Angle-dependent exponents at corners and edges

1. Geometry and definitions

A system with a scalar order parameter and up–down symmetry fills the wedge r > 0, 0 < φ < θ. Here r and φ are polar coordinates in a plane, and 0 < θ ≤ 2π. In dimension d = 2 the tip r = 0 is a corner. For d > 2 the system extends without bound in the other d − 2 directions, and the tip is an edge. The angle θ = π gives a flat surface. The angle θ = 2π gives the whole space with a semi-infinite cut, whose two lips φ = 0 and φ = 2π count as separate faces.

Both faces are free and carry no surface field. We consider the ordinary transition at the bulk critical temperature T_c. It is specified by premise (B) of Section 2 in two dimensions, and by the boundary condition m = 0 of Section 7 in mean-field theory.

Notation: t = (T − T_c)/T_c is the reduced temperature, ξ ∝ |t|^(−ν) the bulk correlation length, ℓ a microscopic length, and

p = π/θ, so that p ≥ 1/2.  (1)

Let m(r, φ) be the spontaneous order parameter for t < 0, taken in the limit of a vanishing positive bulk field. Far from the faces m ∝ |t|^β. The order near the tip is measured by the weighted angular average

m₂(r, t) = (2/θ) ∫₀^θ m(r, φ) sin(pφ) dφ.  (2)

The corner or edge exponent β₂ is defined by m₂ ∝ |t|^β₂ as t → 0⁻ at fixed r, so that r/ξ → 0. Its value at θ = π is the surface exponent β₁.

Sections 2 to 6 derive β₂(θ) in d = 2 from conformal covariance. Sections 7 to 9 derive it in mean-field theory.

2. Premises in two dimensions

Write z = r e^(iφ). The spin field σ has bulk scaling dimension x, and G = ⟨σ(z₁)σ(z₂)⟩ is its correlation function at t = 0. All distances are large compared with ℓ, so that a continuum description applies.

(A) Conformal covariance. Let w(z) map a domain D conformally and one-to-one onto a domain D′, both with free boundaries. Then, with w₁ = w(z₁) and w₂ = w(z₂),

G_D(z₁, z₂) = |w′(z₁)|^x |w′(z₂)|^x G_D′(w₁, w₂).  (3)

(B) Surface decay. In the half-plane w = u + iv, v > 0, the correlation at fixed v₁ and v₂ decays as |u₁ − u₂|^(−2x_s) at large separation. This defines the surface dimension x_s, and we take x_s > x.

(C) Expansion at the tip. When r is small compared with every other macroscopic length, the spin can be replaced by a leading scaling field σ_c located at the tip:

σ(r, φ) ≈ r^(x_c − x) h(φ) σ_c.  (4)

The dimension x_c of σ_c is the corner dimension, and h is an angular function. The power of r is fixed by requiring both sides to have dimension x.

(D) Scaling off criticality. Under a rescaling of lengths by a factor b, the mean of a field O of dimension X, in the bulk or at the tip, obeys

⟨O⟩(t) = b^(−X) ⟨O⟩(b^(1/ν) t).  (5)

For t < 0, equation (4) holds when r ≪ ξ, and ⟨σ_c⟩ ≠ 0.

3. The half-plane

The half-plane is mapped onto itself by M(w) = (k₁w + k₂)/(k₃w + k₄), with real coefficients and k₁k₄ − k₂k₃ = 1. Direct calculation gives

M′(w) = (k₃w + k₄)^(−2),
M(w₁) − M(w₂) = (w₁ − w₂)/[(k₃w₁ + k₄)(k₃w₂ + k₄)].

So |w₁ − w₂|² is multiplied by |M′(w₁)| |M′(w₂)|. Taking for w₂ the complex conjugate of w₁ shows that each height v is multiplied by |M′(w)|. Hence the ratio

ζ = 4v₁v₂/|w₁ − w₂|²  (6)

is invariant. By (3), the product (v₁v₂)^x G is invariant too.

A translation and a dilatation bring w₁ to i. A map that leaves i fixed then turns w₂ onto the imaginary axis, to a point iλ with λ > 1. For this pair ζ = 4λ/(λ − 1)², which is monotonic in λ and therefore determines it. Every invariant of two points is thus a function of ζ, and the half-plane correlation has the form

G_H(w₁, w₂) = (4v₁v₂)^(−x) F(ζ).  (7)

At large separation along the surface, ζ ≈ 4v₁v₂/(u₁ − u₂)². Premise (B) then requires

F(ζ) ≈ F₀ ζ^(x_s) as ζ → 0,  (8)

with a constant F₀ ≠ 0.

4. Mapping the wedge

Take w = z^p = r^p e^(ipφ). As φ runs from 0 to θ, the argument pφ runs from 0 to π. The map therefore takes the wedge one-to-one onto the half-plane, and the two faces onto the two halves of the real axis. Its derivative is finite and nonzero at every interior point, so (3) applies. We have

|w′| = p r^(p−1), v = r^p sin(pφ),
|w₁ − w₂|² = r₁^(2p) + r₂^(2p) − 2(r₁r₂)^p cos[p(φ₁ − φ₂)].  (9)

Abbreviate S₁ = sin(pφ₁) and S₂ = sin(pφ₂). Insert (7) into (3). Each point contributes the x-th power of |w′|/(2v) = p/[2r sin(pφ)], so the correlation in the wedge is

G = [p²/(4r₁r₂S₁S₂)]^x F(ζ).  (10)

Dividing the numerator and denominator of (6) by (r₁r₂)^p gives

ζ = 4S₁S₂/{(r₁/r₂)^p + (r₂/r₁)^p − 2cos[p(φ₁ − φ₂)]}.  (11)

Now let r₁/r₂ → 0 at fixed angles. The term (r₂/r₁)^p dominates the denominator, so ζ ≈ 4S₁S₂(r₁/r₂)^p → 0. This is the limit covered by (8), and

G ≈ F₀ p^(2x) (4S₁S₂)^(x_s − x) r₁^(p x_s − x) r₂^(−p x_s − x).  (12)

The same limit can be taken with (4). A dilatation about the tip maps the wedge onto itself, so ⟨σ_c σ(r₂, φ₂)⟩ is homogeneous in r₂ of degree −(x_c + x). At fixed angles, therefore,

G ∝ r₁^(x_c − x) r₂^(−x_c − x).  (13)

Compare (12) with (13). The powers of r₁ and of r₂ give the same condition:

x_c(θ) = p x_s = (π/θ) x_s.  (14)

The dependence on φ₁ gives in addition h(φ) ∝ [sin(pφ)]^(x_s − x).

5. From the dimension to the exponent

In (5) choose b = |t|^(−ν). The temperature argument on the right becomes −1, so ⟨O⟩ ∝ |t|^(νX). For the bulk spin this gives β = νx. For the tip field it gives ⟨σ_c⟩ ∝ |t|^(νx_c). Averaging (4) then yields, for ℓ ≪ r ≪ ξ,

m(r, φ) ∝ r^(x_c − x) [sin(pφ)]^(x_s − x) |t|^(νx_c).  (15)

Since x_s > x, the angular factor is bounded and positive inside the wedge. The integral (2) thus contributes a finite, nonzero constant, and β₂ = νx_c. At θ = π this reads β₁ = νx_s. With (14),

β₂(θ) = (π/θ) νx_s = (π/θ) β₁ in d = 2.  (16)

6. The Ising model

We take as known two properties of the critical two-dimensional Ising model. First, x = 1/8 and ν = 1. Second, the spin field is degenerate at level two, so that for a conformally invariant boundary G_H obeys the Belavin–Polyakov–Zamolodchikov null-state equation in the two points and their mirror images. For the form (7) this equation reads

4F″ + [2/ζ + 3/(1 + ζ)] F′ − 3F/[16(1 + ζ)²] = 0.  (17)

Put s = ln(1 + ζ), and denote derivatives with respect to s by subscripts. Then F′ = F_s/(1 + ζ) and F″ = (F_ss − F_s)/(1 + ζ)². Multiply (17) by (1 + ζ)². The coefficient of F_s becomes 2(1 + ζ)/ζ − 1 = (2 + ζ)/ζ = coth(s/2), so

4F_ss + coth(s/2) F_s − (3/16)F = 0.  (18)

Try F² = 2 sinh(s/4) and write c = coth(s/4). Then

F_s/F = c/8, dc/ds = (1 − c²)/4, coth(s/2) = (1 + c²)/(2c),

and hence F_ss/F = (1 − c²)/32 + c²/64 = 1/32 − c²/64. The left side of (18), divided by F, is

1/8 − c²/16 + (1 + c²)/16 − 3/16 = 0.

The same relations hold for F² = 2 cosh(s/4) with c = tanh(s/4). Two independent solutions are therefore

F₊ = [(1 + ζ)^(1/4) + (1 + ζ)^(−1/4)]^(1/2),
F₋ = [(1 + ζ)^(1/4) − (1 + ζ)^(−1/4)]^(1/2).  (19)

As ζ → 0, F₊ tends to √2, while F₋ ≈ (ζ/2)^(1/2). By (8), F vanishes at ζ = 0, so it contains no admixture of F₊. As ζ → ∞, F₋ ≈ ζ^(1/8). The choice F = F₋ thus normalises the spin so that G_H tends to the bulk form |w₁ − w₂|^(−1/4) at short distance.

Comparison with (8) gives F₀ = 1/√2 and x_s = 1/2, which satisfies x_s > x. With ν = 1, equations (14) and (16) give

β₁ = 1/2, x_c = β₂ = π/(2θ) for the Ising model in d = 2.  (20)

7. Mean-field theory: premises and scaling form

The order parameter makes stationary the Landau functional

H[m] = ∫ [(ℓ²/2)(∇m)² + (t/2)m² + (g/4)m⁴] dV, with g > 0.  (21)

The ordinary transition is represented by the boundary condition m = 0 on both faces. The profile is taken to be independent of the coordinates along the edge. The Euler–Lagrange equation is then two-dimensional for every d:

−ℓ²∇²m + tm + gm³ = 0.  (22)

For t < 0 the uniform solution is m_b = (|t|/g)^(1/2), so β = 1/2. Define

ξ = ℓ|t|^(−1/2), ρ = r/ξ, m = m_b f(ρ, φ),

which corresponds to ν = 1/2. Each term of (22) now carries the factor |t|m_b. Dividing it out leaves

∂²f/∂ρ² + (1/ρ) ∂f/∂ρ + (1/ρ²) ∂²f/∂φ² = f³ − f.  (23)

The wedge and the boundary condition are unchanged by the rescaling, and t has dropped out. One function f therefore serves for all t < 0. We take the ordered state to be a solution that is smooth away from the tip, vanishes on the faces, obeys 0 < f < 1 inside, and tends to 1 far from the faces.

The limit t → 0⁻ at fixed r is the limit ρ → 0. It remains to find how f vanishes there, with the cubic term kept.

8. Mean-field theory: behaviour at the tip

Define the projections

a(ρ) = (2/θ) ∫₀^θ f sin(pφ) dφ,
q(ρ) = (2/θ) ∫₀^θ f³ sin(pφ) dφ.  (24)

Inside the wedge sin(pφ) > 0 and 0 < f³ < f < 1. Also (2/θ) ∫₀^θ sin(pφ) dφ = 4/π. Hence 0 < q < a < 4/π.

Step 1: radial equation. Multiply (23) by (2/θ) sin(pφ) and integrate over φ. Integrate the angular derivative by parts twice. The boundary terms vanish because both f and sin(pφ) vanish on the faces, and the term becomes −p²a/ρ². Thus

La = q − a, where L = d²/dρ² + (1/ρ) d/dρ − p²/ρ².  (25)

Step 2: comparison functions. The power ρ^p obeys Lρ^p = 0. By Bessel's equation, the function

Y(ρ) = 2^p Γ(p + 1) J_p(ρ)  (26)

obeys LY = −Y. It is normalised so that Y/ρ^p → 1 as ρ → 0, and it is positive for 0 < ρ < j, where j is the first positive zero of J_p.

Step 3: Wronskian identity. For either comparison function y, set

W = ρ(ya′ − ay′) = ρy² (a/y)′.  (27)

Differentiation gives W′ = ρ(y La − a Ly), since the terms in p² cancel. With (25),

W′ = −ρ^(p+1) (a − q) < 0 for y = ρ^p,
W′ = ρYq > 0 for y = Y and 0 < ρ < j.  (28)

Step 4: value at the tip. In both cases W′ is bounded near ρ = 0, so W has a finite limit W₀ there. Suppose W₀ ≠ 0. Then (27) gives (a/y)′ ≈ W₀ρ^(−2p−1), and integration gives a ≈ −W₀ρ^(−p)/(2p). This contradicts the bound 0 < a < 4/π. Hence W₀ = 0, and W has the sign of W′ in (28).

Step 5: monotonicity. By (27), a/ρ^p decreases with increasing ρ, while a/Y increases on 0 < ρ < j. Now let ρ decrease to zero. The first ratio is positive and grows, so it cannot tend to zero. The second is positive and falls, so it has a finite limit. Since Y/ρ^p → 1, the two limits are equal. Call the common value C. Then 0 < C < ∞, and

C Y(ρ) < a(ρ) < Cρ^p for 0 < ρ < j.  (29)

So a ≈ Cρ^p as ρ → 0. The constant C depends on θ but not on t. The cubic term enters C and leaves the power p unchanged.

9. Mean-field theory: the edge exponent

By (2) and (24), m₂ = m_b a(r/ξ). For r ≪ ξ, equation (29) gives

m₂ ≈ C m_b (r/ξ)^p = C g^(−1/2) (r/ℓ)^p |t|^(1/2 + p/2).  (30)

The bulk amplitude supplies the power 1/2, and the factor ξ^(−p) supplies the power p/2. Therefore

β₂ = 1/2 + π/(2θ) in mean-field theory.  (31)

Check at θ = π. The function f = tanh(ρ sin φ/√2) solves (23) and meets the conditions of Section 7. For small ρ it gives a ≈ ρ/√2. So C = 1/√2 and β₁ = 1, in agreement with (31).

10. Consequences

Equation (16) holds under premises (A) to (D), and (20) under the additional Ising premises of Section 6. Equation (31) holds under the premises of Section 7. The angle enters the two results differently:

conformal, d = 2: β₂/β₁ = π/θ,
mean field: (β₂ − β)/(β₁ − β) = π/θ.

In both cases β₂ falls as the wedge opens. For θ < π we have β₂ > β₁, so the order vanishes faster at the tip than at a flat surface. For θ > π it vanishes more slowly.

The difference β₂ − β equals (4p − 1)/8 for the Ising model and p/2 in mean-field theory. Both are positive for p ≥ 1/2. At every opening up to 2π, the order therefore vanishes faster at the tip than in the bulk.

Compared with the Ising exponent (20), the mean-field exponent (31) is larger by 1/2 at every angle, as the plot of β₂ against θ/π shows. Both curves fall as the wedge opens and pass through the surface values β₁ = 1/2 and β₁ = 1 at θ = π. At θ = 2π they end at 1/4 and 3/4, still above the respective bulk exponents β = 1/8 and β = 1/2, which are marked by horizontal lines.

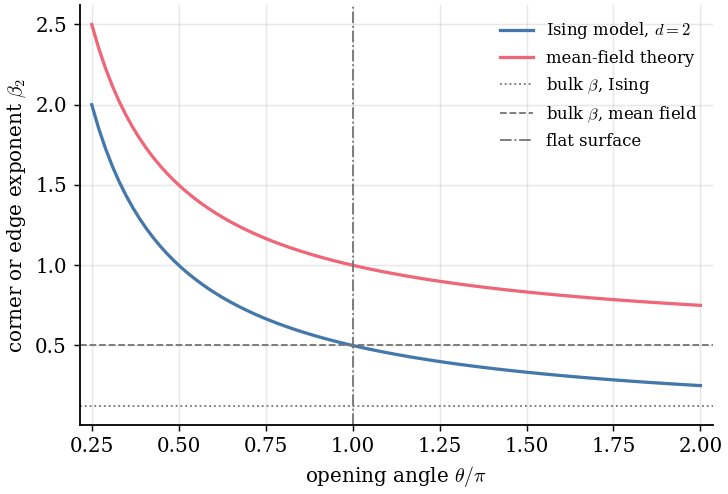

11. Numerical illustration: the end of a semi-infinite cut

Set θ = 2π, so that p = 1/2 and the map is w = √z. Equation (20) gives x_c = β₂ = 1/4 for the Ising model, and (31) gives β₂ = 3/4 in mean-field theory. We examine the system at the distance r₁ = 10 ℓ from the end of the cut.

Ising correlation at T_c. Place both spins on the prolongation of the cut, φ₁ = φ₂ = π, with r₂ > r₁. Then S₁ = S₂ = 1. With k = (r₁/r₂)^(1/2), equations (11) and (19) give

ζ = 4k/(1 − k)², 1 + ζ = (1 + k)²/(1 − k)², F₋² = 2k/(1 − k²)^(1/2).

The prefactor in (10) is (16r₁r₂)^(−1/8). The powers of 2 cancel in the product, leaving

G = (r₁/r₂)^(1/8) (r₂ − r₁)^(−1/4).  (32)

The cut thus multiplies the bulk correlation G_bulk = (r₂ − r₁)^(−1/4) by (r₁/r₂)^(1/8). Following (13), define a running corner dimension

x_eff = −∂ln G/∂ln r₂ − x = 1/[4(1 − r₁/r₂)].  (33)

For three positions of the second spin:

r₂ = 20 ℓ: G/G_bulk = 0.917, x_eff = 0.500
r₂ = 100 ℓ: G/G_bulk = 0.750, x_eff = 0.278
r₂ = 1000 ℓ: G/G_bulk = 0.562, x_eff = 0.253

The running dimension approaches x_c = 1/4 from above.

Order below T_c. Let |t| fall from t_A = 10⁻⁴ to t_B = 10⁻⁶. For the Ising model assume ξ = ξ₀/|t|, with the model amplitude ξ₀ = 1 ℓ. At t_A the ratio r₁/ξ is then 0.0010 for the Ising model and 0.10 in mean-field theory, and at t_B it is smaller. Each leading power law multiplies the order parameter by t_B/t_A raised to the corresponding exponent:

Ising, bulk (β = 1/8): 0.562
Ising, end of the cut (β₂ = 1/4): 0.316
Ising, flat surface (β₁ = 1/2): 0.100
Mean field, bulk (β = 1/2): 0.100
Mean field, end of the cut (β₂ = 3/4): 0.0316
Mean field, flat surface (β₁ = 1): 0.0100

In mean-field theory the departure from the leading power can be bounded. For p = 1/2, equation (26) becomes Y = (sin ρ)/√ρ, with j = π. The two temperatures correspond to ρ_A = 0.10 and ρ_B = 0.010. The two monotonic ratios of Step 5 give

(ρ_B/ρ_A)^(1/2) < a(ρ_B)/a(ρ_A) < Y(ρ_B)/Y(ρ_A).

Multiply by the ratio (t_B/t_A)^(1/2) of the bulk amplitudes. The factor R by which m₂ changes then obeys

(t_B/t_A)^(3/4) < R < (t_B/t_A)^(3/4) (ρ_A sin ρ_B)/(ρ_B sin ρ_A).  (34)

For the full nonlinear equation (22), R therefore lies between 0.031623 and 0.031675. Over this temperature interval the exponent ln R/ln(t_B/t_A) at the end of the cut lies between 0.7496 and 3/4.